# Production as a slope

We add molecules to an argon-like plasma, raising the molecular fraction $x$ of a nitrogen-like gas from 0.02 to 0.20. Gas density and absorbed electron power stay fixed. The kinetic model uses rounded cross sections and counts only electron-impact dissociation, with rate coefficient $k_d$. If $\Lambda$ is the energy-loss coefficient per electron, the electron density goes as $1/\Lambda$, and atom production as $R \propto xk_d/\Lambda$.

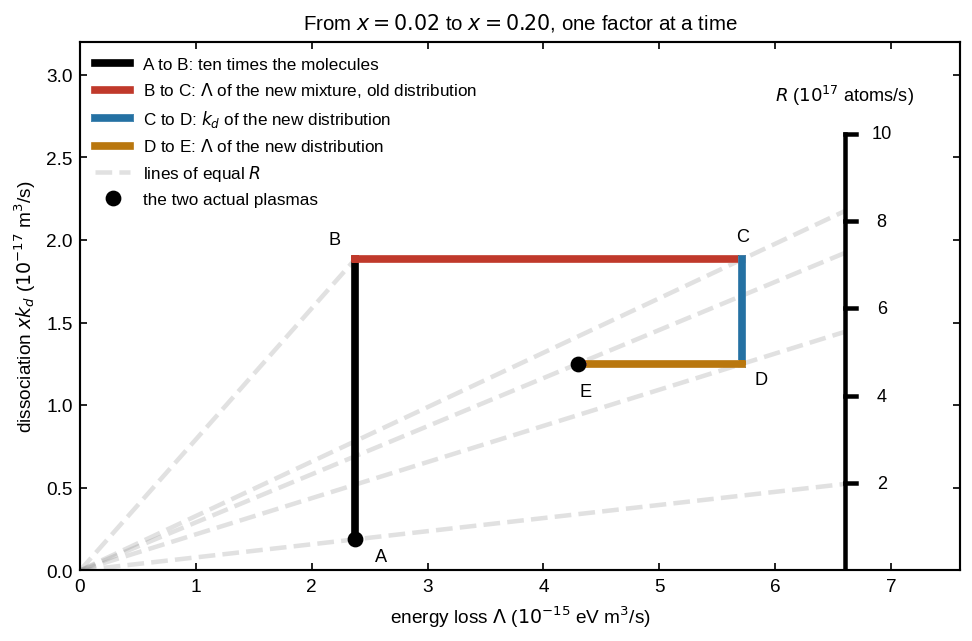

## First, the mixture

So each dashed ray is one production rate, read where it meets the scale on the right. A sits at 2. The black step makes the slope ten times steeper: B would read 20, far off the scale. Red charges for the energy those molecules take, with the electron distribution still frozen. Follow the ray through C to the scale and keep that reading.

## Then, the electrons

Now let the distribution respond. Blue drops by a third: fewer dissociations per electron. Orange runs left, from 5.7 to 4.3, because the new distribution also loses less energy. The same power therefore sustains $5.7/4.3 \approx 1.3$ times as many electrons.

Read E's ray against C's. That small difference is the whole net price of the changed distribution. The large loss was red: sharing the power among more molecules.